# First-order scattering into resist from shallow wafer topography

## 1. Premises and conventions

**Geometry.** The mean wafer surface is the plane $z=0$, and $z$ points up into the resist. The substrate surface is $z=h(x)$, independent of $y$. A positive $h$ means substrate material raised into the resist.

- Medium 1, resist: $z>h(x)$, refractive index $n_1$, real and positive.
- Medium 2, substrate: $z<h(x)$, complex index $n_2$ with $\mathrm{Re}\,n_2>0$ and $\mathrm{Im}\,n_2\ge 0$.
- Both media are homogeneous, isotropic and nonmagnetic, and $n_1^2\neq n_2^2$.
- Both are treated as half-spaces. No wave returns from the top of the resist or from below the substrate surface.

**Fields.** The time factor is $e^{-i\omega t}$, and $\kappa=\omega/c=2\pi/\lambda$ with $\lambda$ the vacuum wavelength. The wave is s-polarised, $\mathbf E=\hat{\mathbf y}\,E(x,z)$, so the electric field lies along the invariant direction of the relief.

**Vertical wavenumbers.** For a real lateral wavenumber $k$,

$$q_j(k)=\sqrt{\kappa^2n_j^2-k^2},\qquad j=1,2,$$

with the root chosen so that $\mathrm{Im}\,q_j\ge0$, and $q_j\ge0$ if the root is real. Since $\mathrm{Im}\,n_j^2\ge0$, this root also has $\mathrm{Re}\,q_j\ge0$. With this choice $e^{iq_1z}$ travels up or decays upward, and $e^{-iq_2z}$ travels down or decays downward.

**Fourier pair.**

$$H(k)=\int_{-\infty}^{\infty}h(x)e^{-ikx}dx,\qquad h(x)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}H(k)e^{ikx}.$$

For an isolated relief, $h$ is smooth and both integrals converge absolutely. Periodic relief is treated in Section 7.

**Shallow relief.** Write $h=\varepsilon g(x)$ with $g$ fixed and smooth. It is assumed that the field in each medium continues smoothly to $z=0$ and has a power series in $\varepsilon$:

$$E_j=E_j^{(0)}+E_j^{(1)}+O(\varepsilon^2),\qquad E_j^{(1)}\propto\varepsilon .$$

The task is to find $E_1^{(1)}$, the first-order scattered field in the resist.

## 2. Field equation and boundary conditions

Faraday's law for harmonic fields is $\nabla\times\mathbf E=i\omega\mathbf B$. For $\mathbf E=\hat{\mathbf y}E(x,z)$ it gives

$$\mathbf B=\frac{1}{i\omega}\left(-\partial_zE,\;0,\;\partial_xE\right).$$

The other curl equation is $\nabla\times\mathbf B=-i\omega n_j^2\mathbf E/c^2$. Its $y$ component reads

$$\partial_zB_x-\partial_xB_z=-\frac{1}{i\omega}\left(\partial_x^2+\partial_z^2\right)E=-\frac{i\omega n_j^2}{c^2}E .$$

Multiply by $-i\omega$:

$$\left(\partial_x^2+\partial_z^2+\kappa^2n_j^2\right)E_j=0. \tag{1}$$

At the surface:

- $E$ is tangential, hence continuous.
- The normal component of $\mathbf B$ is continuous.
- The tangential component of $\mathbf B$ is continuous, because the media are nonmagnetic and carry no surface current.

So the whole vector $\mathbf B$ is continuous, whatever the local slope. Its $x$ component is proportional to $\partial_zE$. Two conditions therefore suffice:

$$E_1=E_2,\qquad \partial_zE_1=\partial_zE_2\qquad\text{at } z=h(x). \tag{2}$$

The slope $h'(x)$ does not appear in (2).

## 3. Order zero: the flat surface

Let a wave of unit amplitude come down through the resist with lateral wavenumber $k_0$, where $|k_0|<\kappa n_1$. Then

$$E_1^{(0)}=e^{ik_0x}\left[e^{-iq_1(k_0)z}+r(k_0)e^{iq_1(k_0)z}\right],$$

$$E_2^{(0)}=t(k_0)\,e^{ik_0x}e^{-iq_2(k_0)z}.$$

Both satisfy (1). Conditions (2) at $z=0$ become

$$1+r=t,\qquad q_1(1-r)=q_2t .$$

Multiply the first by $q_1$ and add the second: $2q_1=(q_1+q_2)t$. Hence

$$t(k_0)=\frac{2q_1(k_0)}{q_1(k_0)+q_2(k_0)},\qquad r(k_0)=\frac{q_1(k_0)-q_2(k_0)}{q_1(k_0)+q_2(k_0)}. \tag{3}$$

## 4. Order one: conditions moved to the mean plane

Expand each side of (2) about $z=0$ and keep terms linear in $\varepsilon$. For the field,

$$E_j(x,h)=E_j^{(0)}(x,0)+h\,\partial_zE_j^{(0)}(x,0)+E_j^{(1)}(x,0)+O(\varepsilon^2).$$

For the derivative,

$$\partial_zE_j(x,h)=\partial_zE_j^{(0)}(x,0)+h\,\partial_z^2E_j^{(0)}(x,0)+\partial_zE_j^{(1)}(x,0)+O(\varepsilon^2).$$

**Continuity of the field.** Subtract medium 2 from medium 1. The linear terms give

$$E_1^{(1)}-E_2^{(1)}=-h\left[\partial_zE_1^{(0)}-\partial_zE_2^{(0)}\right]=0\quad\text{at }z=0. \tag{4}$$

The bracket vanishes because the flat-surface field has a continuous derivative.

**Continuity of the derivative.** The linear terms give

$$\partial_zE_1^{(1)}-\partial_zE_2^{(1)}=-h\left[\partial_z^2E_1^{(0)}-\partial_z^2E_2^{(0)}\right]\quad\text{at }z=0.$$

Two derivatives in $z$ multiply $E_j^{(0)}$ by $-q_j^2(k_0)$, for upward and downward waves alike. At $z=0$ both fields equal $t(k_0)e^{ik_0x}$. The bracket is therefore $(q_2^2-q_1^2)\,t(k_0)e^{ik_0x}$, and

$$\partial_zE_1^{(1)}-\partial_zE_2^{(1)}=-(q_2^2-q_1^2)\,h(x)\,t(k_0)e^{ik_0x}\quad\text{at }z=0. \tag{5}$$

The argument of $q_2^2-q_1^2$ can be dropped, since

$$q_2^2(k)-q_1^2(k)=\kappa^2(n_2^2-n_1^2) \tag{6}$$

holds for every $k$.

**Reading as a sheet source.** A field that is continuous at $z=0$ and has the derivative jump (5) obeys

$$\left(\partial_x^2+\partial_z^2+\kappa^2n^2(z)\right)E^{(1)}=-\kappa^2(n_2^2-n_1^2)\,h(x)\,\delta(z)\,t(k_0)e^{ik_0x},$$

where $n(z)$ is the index of the flat stack. To first order the relief acts as a sheet source on the mean plane. Its strength is proportional to the product of the local height, the contrast in $n^2$ and the flat-surface field.

## 5. Solution in lateral wavenumber

Equation (1) holds at each order. A Fourier component $e^{ikx}$ of $E_j^{(1)}$ then depends on $z$ through $e^{iq_jz}$ and $e^{-iq_jz}$ if $q_j(k)\ne0$. The incident wave is already contained in order zero, so the scattered field has outgoing or decaying parts alone:

$$E_1^{(1)}=\int\frac{dk}{2\pi}A(k)e^{ikx+iq_1(k)z},\qquad E_2^{(1)}=\int\frac{dk}{2\pi}B(k)e^{ikx-iq_2(k)z}. \tag{7}$$

The isolated values of $k$ at which some $q_j$ vanishes do not affect these integrals, because the amplitude found below stays finite there.

Condition (4) gives $B(k)=A(k)$.

For (5), the transform of the right side is needed:

$$\int h(x)e^{ik_0x}e^{-ikx}dx=H(k-k_0).$$

The left side of (5) has the transform $iq_1A-(-iq_2)B=i(q_1+q_2)A$. Thus

$$i\left[q_1(k)+q_2(k)\right]A(k)=-(q_2^2-q_1^2)\,H(k-k_0)\,t(k_0).$$

Division by the bracket is allowed. Both roots have nonnegative real and imaginary parts, so their sum vanishes if and only if both vanish. By (6) this would require $n_1^2=n_2^2$, which is excluded. With $-1/i=i$,

$$\boxed{A(k)=\frac{i\,(q_2^2-q_1^2)\,H(k-k_0)\,t(k_0)}{q_1(k)+q_2(k)}} \tag{8}$$

This is the amplitude density of the wave scattered into the resist at lateral wavenumber $k$, per unit incident amplitude, referred to $z=0$.

## 6. Consequences and checks

**Factored form.** Evaluate $q_2^2-q_1^2$ at the scattered wavenumber $k$ and cancel the sum:

$$A(k)=i\left[q_2(k)-q_1(k)\right]t(k_0)\,H(k-k_0). \tag{9}$$

**Uniform shift.** Raise a flat surface by a constant $s$. In the reflected wave the incident phase at the surface is $e^{-iq_1s}$, and referring the upward wave back to $z=0$ gives the same factor again. The reflection coefficient is

$$r(k_0)e^{-2iq_1(k_0)s}=r(k_0)-2iq_1(k_0)r(k_0)s+O(s^2).$$

From (3), at $k=k_0$,

$$-2iq_1r=\frac{2iq_1(q_2-q_1)}{q_1+q_2}=\frac{i(q_2^2-q_1^2)\,t}{q_1+q_2}.$$

This is the factor that multiplies $H$ in (8). The check confirms the sign and the factor of (8) at $k=k_0$.

**Slow relief.** Let $H(k-k_0)$ be confined to a range of $k$ over which $q_1$ and $q_2$ may be replaced by their values at $k_0$. The same identity then turns (7) at $z=0$ into

$$E_1^{(1)}(x,0)=-2iq_1(k_0)\,r(k_0)\,h(x)\,e^{ik_0x}.$$

Each point of the surface then reflects like a flat surface at its own height.

**Reciprocity.** Insert (3) into (8) and multiply by $q_1(k)$:

$$\frac{q_1(k)A(k)}{H(k-k_0)}=\frac{2i\kappa^2(n_2^2-n_1^2)\,q_1(k)\,q_1(k_0)}{[q_1(k)+q_2(k)]\,[q_1(k_0)+q_2(k_0)]}.$$

The right side is unchanged under $k\to-k_0$, $k_0\to-k$, because each $q_j$ is even. The argument $k-k_0$ of $H$ is unchanged too. So $q_1(k)A(k)$ keeps its value when source and observation directions are exchanged.

**Isolated ridge.** For $h=h_0e^{-x^2/(2w^2)}$ the transform is

$$H(k)=\sqrt{2\pi}\,h_0w\,e^{-k^2w^2/2}.$$

With (9),

$$A(k)=i\sqrt{2\pi}\,h_0w\left[q_2(k)-q_1(k)\right]t(k_0)\,e^{-(k-k_0)^2w^2/2}.$$

The exponential falls to $e^{-1/2}$ at $|k-k_0|=1/w$.

## 7. Periodic ridges

Take an array of rounded ridges with pitch $p$,

$$h(x)=a\cos Gx=\frac a2\left(e^{iGx}+e^{-iGx}\right),\qquad G=\frac{2\pi}{p}.$$

The crests lie at $x=0,\pm p,\dots$, and the height from trough to crest is $2a$. Conditions (4) and (5) are linear in $h$, so each exponential can be matched on its own by the steps of Section 5. The factor $H(k-k_0)$ is replaced by the coefficient $a/2$, and discrete orders appear at $k_0\pm G$. It is assumed that $q_1$ and $q_2$ do not vanish at these orders.

At normal incidence, $k_0=0$, both orders have the same amplitude because the $q_j$ are even:

$$A_1=\frac{i(q_2^2-q_1^2)\,(a/2)\,t(0)}{q_1(G)+q_2(G)}. \tag{10}$$

The scattered field in the resist is the sum of the two orders:

$$E_1^{(1)}(x,z)=2A_1\cos(Gx)\,e^{iq_1(G)z}. \tag{11}$$

**Power per order.** The time-averaged vertical energy flux is

$$S_z=\frac{1}{2\mu_0}\mathrm{Re}\left(\mathbf E\times\mathbf B^*\right)_z=-\frac{1}{2\mu_0}\mathrm{Re}\left(EB_x^*\right).$$

From Section 2, $B_x=i\,\partial_zE/\omega$. For a wave $A_1e^{iGx+iq_1z}$ with real $q_1$ this is $B_x=-q_1E/\omega$, so

$$S_z=\frac{q_1(G)|A_1|^2}{2\mu_0\omega}.$$

The incident wave carries $q_1(0)/(2\mu_0\omega)$ downward. The fraction of incident power sent into one order is

$$\eta=\frac{q_1(G)}{q_1(0)}|A_1|^2 . \tag{12}$$

**Intensity in the resist.** Let $I=|E|^2$, in units of the incident wave's $|E|^2$. Above the crests, $z>a$, expansion to first order gives

$$I(x,z)=I_0(z)+\Delta(z)\cos Gx, \tag{13}$$

$$I_0=\left|e^{-iq_1(0)z}+r(0)e^{iq_1(0)z}\right|^2,$$

$$\Delta=2\,\mathrm{Re}\left\{\left[e^{-iq_1(0)z}+r(0)e^{iq_1(0)z}\right]^*2A_1e^{iq_1(G)z}\right\}.$$

The modulation is linear in $a$, because the scattered wave interferes with the standing wave of the flat stack. The power fraction (12) is quadratic in $a$.

## 8. Numerical illustration: polysilicon ridges under i-line resist

**Model.** The wavelength is 365 nm, at normal incidence. The ridges follow $h=a\cos Gx$ with $a=$ 2 nm, so they stand 4 nm from trough to crest, at a pitch of 400 nm. The resist has an assumed index $n_1=$ 1.7. The polysilicon, which fills the space below the surface, has an assumed index $n_2=$ 5.5 $+\,i\,$2.5. The results belong to this model.

**Expansion parameters.** $|q_2(0)|a=$ 0.208 and $Ga=$ 0.0314. Both are below $1/4$.

**Step 1: vertical wavenumbers.** With $G/\kappa=\lambda/p$,

$$q_1(G)=\kappa\sqrt{n_1^2-(\lambda/p)^2},\qquad q_2(G)=\kappa\sqrt{n_2^2-(\lambda/p)^2}.$$

- $q_1(0)=\kappa n_1=$ 29.3 µm⁻¹.
- $q_1(G)=$ 24.7 µm⁻¹. It is real, so the first orders propagate in the resist, at 32.5 degrees from the normal.
- $q_2(G)$ has real part 93.6 µm⁻¹ and imaginary part 43.5 µm⁻¹.

**Step 2: flat-surface coefficients.** Equation (3) gives $|t(0)|=$ 0.446 and $|r(0)|=$ 0.597.

**Step 3: scattered amplitude.** Equation (10) gives $|A_1|=$ 0.0364 for each of the two orders, relative to the incident amplitude. By (12) each order carries 0.112 percent of the incident power.

**Step 4: exposure pattern.** At a height of 100 nm above the mean plane, (13) gives:

- flat surface: $I_0=$ 0.182;
- above the crests: $I_0+\Delta=$ 0.232;
- above the troughs: $I_0-\Delta=$ 0.133.

The lateral modulation is $\Delta/I_0=$ 27.0 percent, with the larger intensity above the crests. At this height the relative intensity modulation exceeds the power fraction in one order by a factor of 242.

The height $z$ above the mean plane is varied in the plot of $\Delta/I_0$, with $a=$ 2 nm, $p=$ 400 nm, the wavelength of 365 nm, normal incidence and both indices held fixed. The modulation changes sign repeatedly with height, so the larger intensity lies above the crests at some heights and above the troughs at others. The height used in Step 4 is close to a maximum of the curve.

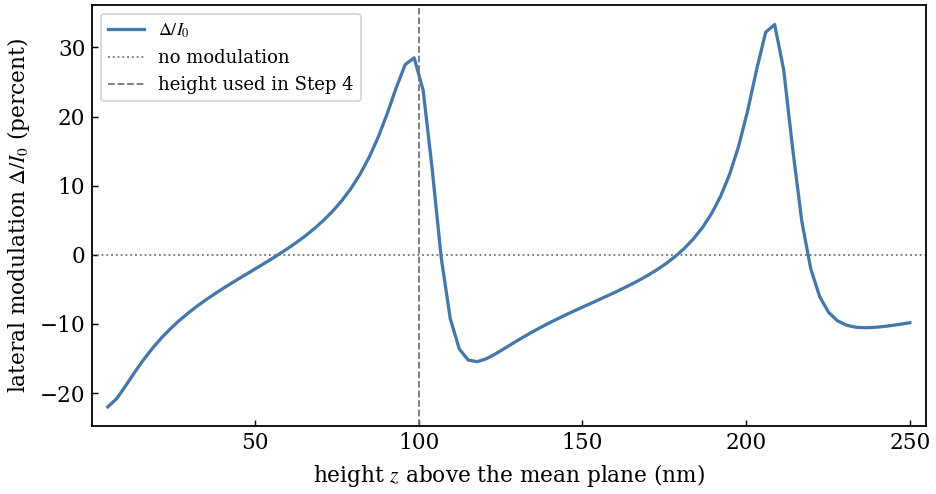

